# Does every flexural mode of a cantilever have effective mass $m/4$, and how does the first-mode stiffness relate to the static spring constant?

I want to calibrate a silicon nitride cantilever from the thermal noise of its first flexural mode. The detector reads the transverse displacement of the tip. My notes contain three statements about a uniform cantilever of mass $m$, length $L$ and bending stiffness $EI$:

- referred to tip displacement, every flexural mode has the effective mass $m/4$;
- its stiffness is $k_n=\lambda_n^4EI/(4L^3)$;
- the compliances $1/k_n$ add up to the static tip compliance $L^3/(3EI)$.

How are these derived? If I assume the static bending shape, I get the effective mass $33m/140$ instead. How does that fit with $m/4$?

My worked case is a model cantilever at 300 K. Its first mode lies at 72 kHz and contributes an rms tip displacement of 0.16 nm. What are its static spring constant and its mass?

---

## Answer

All three statements hold. The equal masses follow from integration by parts with the multiplier $x\varphi'$, and the sum rule follows from expanding the static compliance in modes. For the calibration, the noise of mode 1 gives $k_1$, and the static spring constant is $k_s=12k_1/\lambda_1^4$.

### Premises and conventions

The coordinate $x$ runs from the clamp at $0$ to the free end at $L$. The transverse deflection is $w(x,t)$, a prime means $\partial/\partial x$, a dot means $\partial/\partial t$, and $\mu=m/L$ is the mass per length. I assume:

- a uniform Euler–Bernoulli beam, so shear deformation and rotary inertia are left out;
- small deflections in one plane, no axial force and no added tip mass;
- a rigid clamp, so $w(0)=w'(0)=0$.

The kinetic and elastic energies are

$$
T_{\rm kin}=\frac{\mu}{2}\int_0^L\dot w^2\,dx,\qquad
V=\frac{EI}{2}\int_0^L w''^2\,dx. \tag{1}
$$

For a free beam, the principle of virtual work requires, for every admissible variation $\eta$ with $\eta(0)=\eta'(0)=0$,

$$
0=\int_0^L\left(\mu\ddot w\,\eta+EIw''\eta''\right)dx
=\int_0^L\left(\mu\ddot w+EIw''''\right)\eta\,dx
+EI\left[w''\eta'-w'''\eta\right]_0^L .
$$

The boundary term vanishes at the clamp. Since $\eta$ is arbitrary inside the beam and $\eta(L)$, $\eta'(L)$ are arbitrary too,

$$
EIw''''+\mu\ddot w=0,\qquad w''(L)=w'''(L)=0 .
$$

### Step 1: the modes

Insert $w=\varphi(x)\cos\omega t$ and define $\beta^4=\mu\omega^2/(EI)$. Then

$$
\varphi''''=\beta^4\varphi,\qquad
\varphi(0)=\varphi'(0)=\varphi''(L)=\varphi'''(L)=0. \tag{2}
$$

Multiply the differential equation by $\varphi$ and integrate by parts twice. All boundary terms vanish by (2), which leaves

$$
\int_0^L\varphi''^2dx=\beta^4\int_0^L\varphi^2dx. \tag{3}
$$

The left side is positive. If it were zero, $\varphi$ would be linear, and the clamp would make it vanish. Hence $\beta^4>0$, and I take $\beta>0$.

The solutions that satisfy the clamp conditions are

$$
\varphi=A(\cosh\beta x-\cos\beta x)+B(\sinh\beta x-\sin\beta x).
$$

With $\lambda=\beta L$, the two conditions at the free end read

$$
\begin{aligned}
A(\cosh\lambda+\cos\lambda)+B(\sinh\lambda+\sin\lambda)&=0,\\
A(\sinh\lambda-\sin\lambda)+B(\cosh\lambda+\cos\lambda)&=0.
\end{aligned}
$$

A nonzero solution needs a vanishing determinant. Using $\cosh^2\lambda-\sinh^2\lambda=1$ and $\cos^2\lambda+\sin^2\lambda=1$, the determinant is $2(1+\cos\lambda\cosh\lambda)$, so

$$
1+\cos\lambda_n\cosh\lambda_n=0. \tag{4}
$$

Number the positive roots in ascending order. The function $\cos\lambda+1/\cosh\lambda$ has the same roots. It decreases strictly on $(0,\pi)$, from 2 to a negative value, so exactly one root lies there, and this is $\lambda_1$. The first three roots are

- $\lambda_1=$ 1.8751
- $\lambda_2=$ 4.6941
- $\lambda_3=$ 7.8548

### Step 2: the integral that fixes the effective mass

Let

$$
N=\int_0^L\varphi^2dx,\qquad B_2=\int_0^L\varphi''^2dx,
$$

so that (3) reads $B_2=\beta^4N$. Now multiply $\varphi''''=\beta^4\varphi$ by $x\varphi'$ and integrate.

**Right side.** Since $\varphi\varphi'=(\varphi^2)'/2$,

$$
\beta^4\int_0^Lx\varphi\varphi'\,dx
=\frac{\beta^4}{2}\left[L\varphi(L)^2-N\right].
$$

**Left side.** The first integration by parts gives

$$
\int_0^Lx\varphi'\varphi''''dx
=\left[x\varphi'\varphi'''\right]_0^L
-\int_0^L\varphi'\varphi'''dx-\int_0^Lx\varphi''\varphi'''dx .
$$

The bracket is zero because $\varphi'''(L)=0$ and because $x=0$ at the clamp. The two remaining integrals are

$$
\int_0^L\varphi'\varphi'''dx=\left[\varphi'\varphi''\right]_0^L-B_2=-B_2,
$$

$$
\int_0^Lx\varphi''\varphi'''dx=\left[\frac{x\varphi''^2}{2}\right]_0^L-\frac{B_2}{2}=-\frac{B_2}{2}.
$$

The left side is therefore $3B_2/2=3\beta^4N/2$. Equating the two sides and dividing by $\beta^4/2$,

$$
3N=L\varphi(L)^2-N
\quad\Longrightarrow\quad
\boxed{\int_0^L\varphi^2dx=\frac{L}{4}\,\varphi(L)^2} \tag{5}
$$

The mode number has dropped out. Equation (5) has two further consequences:

1. **The tip is never a node.** If $\varphi(L)=0$, then $N=0$ and $\varphi$ vanishes everywhere. Every mode can therefore be scaled to unit tip displacement.
2. **Each root has one mode.** If two independent modes shared the same $\beta$, a nonzero combination of them would vanish at the tip. That combination also satisfies (2), which contradicts the first consequence.

### Step 3: effective masses and stiffnesses

Define $u_n(x)=\varphi_n(x)/\varphi_n(L)$, so $u_n(L)=1$. For two modes $j$ and $n$, integration by parts gives

$$
\beta_n^4\int_0^Lu_ju_n\,dx=\int_0^Lu_j''u_n''\,dx=\beta_j^4\int_0^Lu_ju_n\,dx .
$$

For $j\ne n$ we have $\beta_j\ne\beta_n$, so both integrals vanish. Now take a superposition of finitely many modes,

$$
w(x,t)=\sum_nq_n(t)u_n(x),\qquad w(L,t)=\sum_nq_n(t).
$$

The coordinate $q_n$ is the contribution of mode $n$ to the tip displacement. This is what "referred to tip displacement" means. With the cross terms gone, the energies (1) become

$$
T_{\rm kin}=\frac12\sum_nm_n\dot q_n^2,\qquad V=\frac12\sum_nk_nq_n^2 .
$$

By (5), with $u_n(L)=1$,

$$
\boxed{m_n=\mu\int_0^Lu_n^2dx=\frac{\mu L}{4}=\frac m4} \tag{6}
$$

and by (3) and (5),

$$
\boxed{k_n=EI\int_0^Lu_n''^2dx=EI\,\beta_n^4\,\frac L4=\frac{\lambda_n^4EI}{4L^3}} \tag{7}
$$

Their ratio is $k_n/m_n=\lambda_n^4EI/(mL^3)=\omega_n^2$, in agreement with the definition of $\beta$.

The position $x/L$ runs from the clamp to the free end in the plot of $u_n^2$ for the first three modes, all scaled to unit tip displacement. The curves differ in their number of nodes, but by (5) each has the same mean along the beam, the marked level 1/4, and this mean is the effective mass in units of $m$.

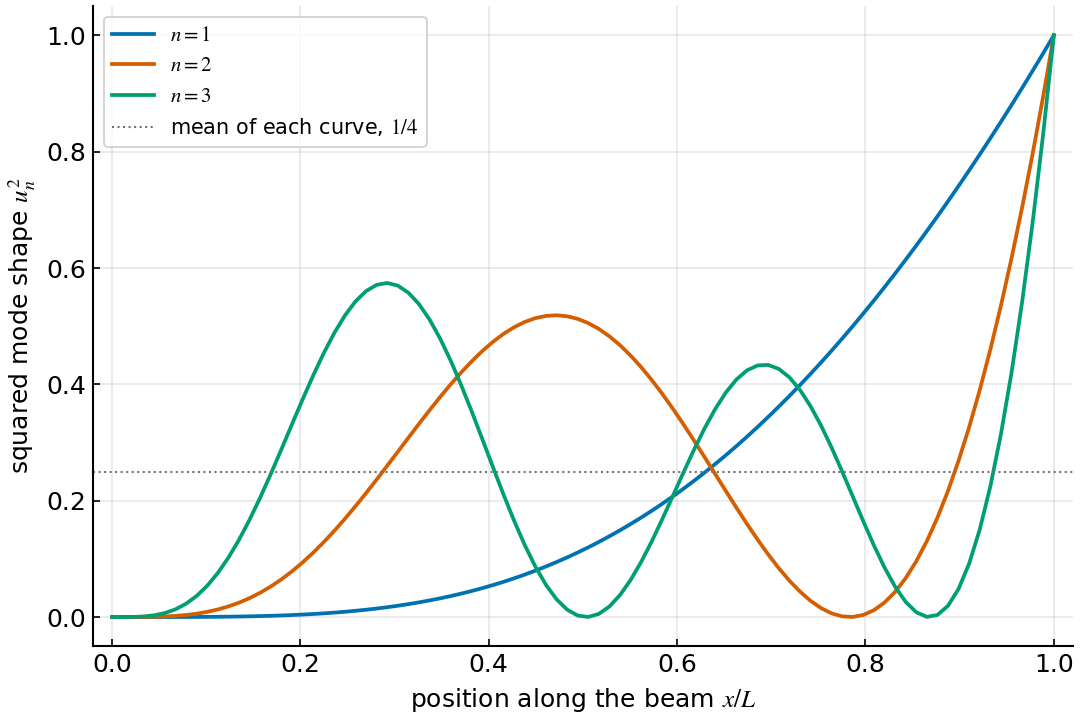

### Step 4: the static compliance

Let $G(x,\xi)$ be the static deflection at $x$ caused by a unit transverse force at $\xi$. Between the clamp and the force, the moment balance is $EIw''=\xi-x$. Beyond the force, $w''=0$. Integrating twice from the clamp, with $w$ and $w'$ continuous at $\xi$, gives

$$
G(x,\xi)=\frac{1}{6EI}
\begin{cases}
x^2(3\xi-x), & x\le\xi,\\
\xi^2(3x-\xi), & x\ge\xi.
\end{cases} \tag{8}
$$

At the tip this is the static compliance,

$$
\frac1{k_s}=G(L,L)=\frac{L^3}{3EI}. \tag{9}
$$

To expand $G$ in modes I use Mercer's theorem. It applies to a continuous, symmetric, positive semidefinite kernel on a closed bounded interval, and it states that the eigenfunction expansion converges absolutely and uniformly. The conditions are met:

- **Continuity and symmetry** can be read off (8).
- **Positivity.** For a continuous load $f$ per length, put $w(x)=\int_0^LG(x,\xi)f(\xi)\,d\xi$. Then $EIw''(x)=\int_x^L(\xi-x)f(\xi)\,d\xi$. Two more derivatives give $EIw''''=f$, and also $w''(L)=w'''(L)=0$. Hence

$$
\int_0^Lf\,w\,dx=EI\int_0^Lw''''w\,dx=EI\int_0^Lw''^2dx\ge0 .
$$

The eigenfunctions of $G$ are the modes. The load $f=EI\beta_n^4u_n$ produces the deflection $u_n$, because $u_n$ satisfies the static equation and its boundary conditions, and a difference of two solutions would have zero bending energy and vanish. Therefore

$$
\int_0^LG(x,\xi)u_n(\xi)\,d\xi=\frac{u_n(x)}{EI\beta_n^4}. \tag{10}
$$

Conversely, an eigenfunction of $G$ with a nonzero eigenvalue is a deflection proportional to its own load, so it satisfies (2) and is a mode.

The normalised eigenfunctions are $u_n/\sqrt{L/4}$. Mercer's theorem, with (10) and (7), gives

$$
G(x,\xi)=\sum_{n=1}^\infty\frac{u_n(x)u_n(\xi)}{EI\beta_n^4L/4}
=\sum_{n=1}^\infty\frac{u_n(x)u_n(\xi)}{k_n}. \tag{11}
$$

Set $x=\xi=L$, where every $u_n$ equals 1, and use (9):

$$
\boxed{\sum_{n=1}^\infty\frac1{k_n}=\frac{L^3}{3EI}=\frac1{k_s}} \tag{12}
$$

Inserting (7) on the left and cancelling $L^3/(EI)$,

$$
\boxed{\sum_{n=1}^\infty\frac1{\lambda_n^4}=\frac1{12}} \tag{13}
$$

**A second route to the same sum.** Set $\xi=x$ in (11) and integrate along the beam. Uniform convergence permits integration term by term. From (8), $G(x,x)=x^3/(3EI)$, so

$$
\frac{L^4}{12EI}=\int_0^LG(x,x)\,dx=\sum_{n=1}^\infty\frac1{k_n}\int_0^Lu_n^2dx=\frac L4\sum_{n=1}^\infty\frac1{k_n}.
$$

This is (12) again, now from the whole diagonal of $G$ instead of its value at the tip. The factor $1/4$ from the effective mass is needed for the two routes to agree.

### Where $33m/140$ comes from

The static shape under a tip force, scaled to unit tip displacement, is

$$
u_s(x)=\frac{G(x,L)}{G(L,L)}=\frac{x^2(3L-x)}{2L^3}.
$$

If the beam is constrained to move in this shape, its effective mass is

$$
m_s=\mu\int_0^Lu_s^2dx=\frac{m}{4}\left(\frac95-1+\frac17\right)=\frac{33}{140}\,m .
$$

By (11), this shape is a mixture of modes,

$$
u_s=\sum_{n=1}^\infty c_nu_n,\qquad c_n=\frac{k_s}{k_n}=\frac{12}{\lambda_n^4},\qquad \sum_{n=1}^\infty c_n=1 .
$$

Orthogonality and (6) then give $m_s=(m/4)\sum_nc_n^2$. The $c_n$ are positive and sum to 1, with more than one of them present, so $\sum_nc_n^2<1$ and $m_s<m/4$. The two masses belong to two different motions: $m/4$ to a free mode, $33m/140$ to a constrained shape. Comparing the two expressions for $m_s$ also yields $\sum_nc_n^2=33/35$.

### Step 5: thermal noise

Now let the cantilever be in classical thermal equilibrium at temperature $T$. Its elastic energy is a sum of independent squares, so the equipartition theorem gives

$$
\frac12k_n\langle q_n^2\rangle=\frac12k_BT,\qquad \langle q_jq_n\rangle=0\quad(j\ne n). \tag{14}
$$

Summing over modes with (12), the total variance of the tip displacement is

$$
\langle w(L)^2\rangle=k_BT\sum_{n=1}^\infty\frac1{k_n}=\frac{k_BT}{k_s}.
$$

Mode $n$ contributes the fraction $k_s/k_n=12/\lambda_n^4$ of it:

- mode 1: 0.9707
- mode 2: 0.0247
- mode 3: 0.00315

A measured first-mode variance and frequency therefore determine

$$
k_1=\frac{k_BT}{\langle q_1^2\rangle},\qquad
k_s=\frac{12}{\lambda_1^4}\,k_1,\qquad
m=\frac{4k_1}{(2\pi f_1)^2}. \tag{15}
$$

Neither the modulus, the density nor the dimensions of the silicon nitride enter these formulas.

### Your numbers

The inputs are $T=$ 300 K, $f_1=$ 72 kHz and $\sqrt{\langle q_1^2\rangle}=$ 0.16 nm. I take $f_1$ as the undamped frequency and the rms value as that of mode 1 alone, with detector noise already subtracted. Equation (15) gives:

1. The first-mode stiffness is $k_1=$ 0.162 N/m.
2. The static spring constant is $k_s=$ 0.157 N/m.
3. The effective mass is $m/4=$ 7.91 × 10⁻¹³ kg.
4. The mass of the cantilever is $m=$ 3.16 × 10⁻¹² kg.

The rms tip displacement from all modes together is $\sqrt{k_BT/k_s}=$ 0.162 nm. Using $k_1$ in place of $k_s$ to convert a static tip deflection into a force would overestimate the force by 3.0 %. The factor $12/\lambda_1^4$ removes this error, so **the static spring constant of your model cantilever is 0.157 N/m**.